Equilateral H₃ has two degenerate lowest doublet states. At fixed mean side, two independent distortions $q_1,q_2$ split them by $\Delta E=g\rho$, where $\rho^2=q_1^2+q_2^2$. Panel (a) gives $g$ from LEPS, a fitted model surface, and at one side from full configuration interaction (FCI) in a finite basis. Panel (b) uses LEPS for imagined ensembles in which each $q_i$ is Gaussian with mean zero and standard deviation $\sigma=0.01$ Å.

1. Find the side of the triangle behind the dashed curve.
2. An ensemble with the same $\sigma$ follows the FCI cone at the diamond's side. Sketch its gap distribution. What side would you infer from it using the LEPS line?

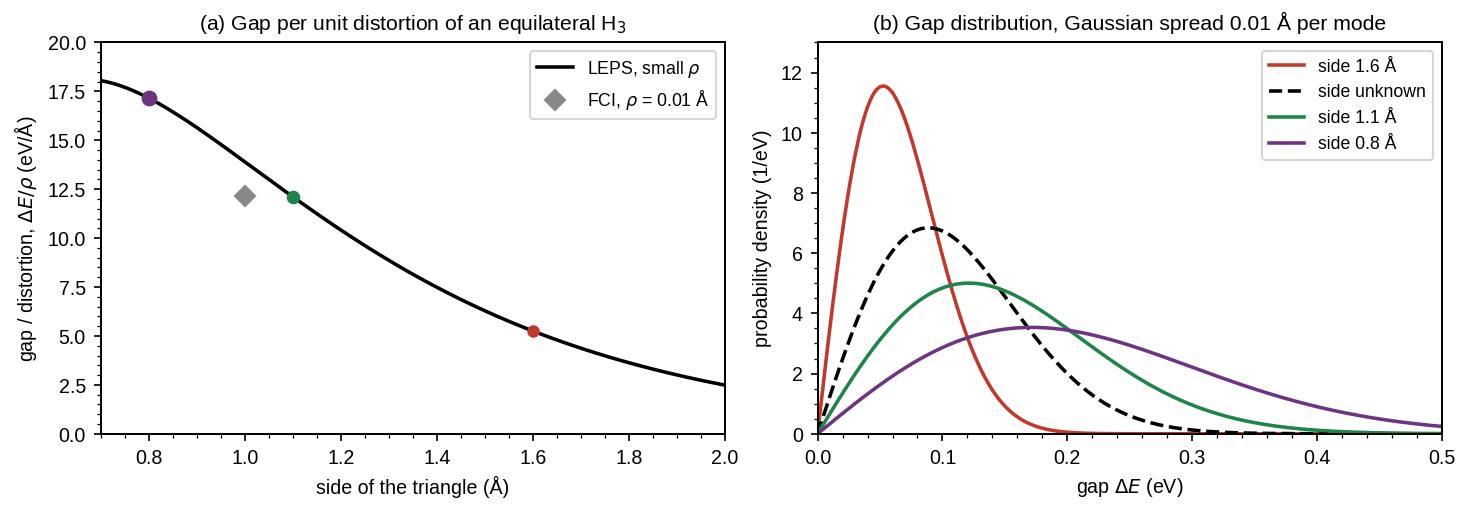

**Solution**

1. A ring of radius $\rho$ in the $(q_1,q_2)$ plane has circumference $2\pi\rho$, so

$$p(\Delta E)=\frac{\Delta E}{(g\sigma)^2}\,e^{-\Delta E^2/2(g\sigma)^2}.$$

Setting $dp/d\Delta E=0$ puts the maximum at $\Delta E=g\sigma$. The dashed peak lies near 0.09 eV, hence $g\approx0.09/0.01=9$ eV/Å. The black line has this height at a side of about 1.3 Å.

2. The diamond is almost level with the green point. Equal $g$ and $\sigma$ give equal distributions, so the sketch nearly retraces the green curve. The LEPS line would therefore return 1.1 Å for triangles of side 1.0 Å: the distribution fixes the cone's steepness, and only a model turns that into a length.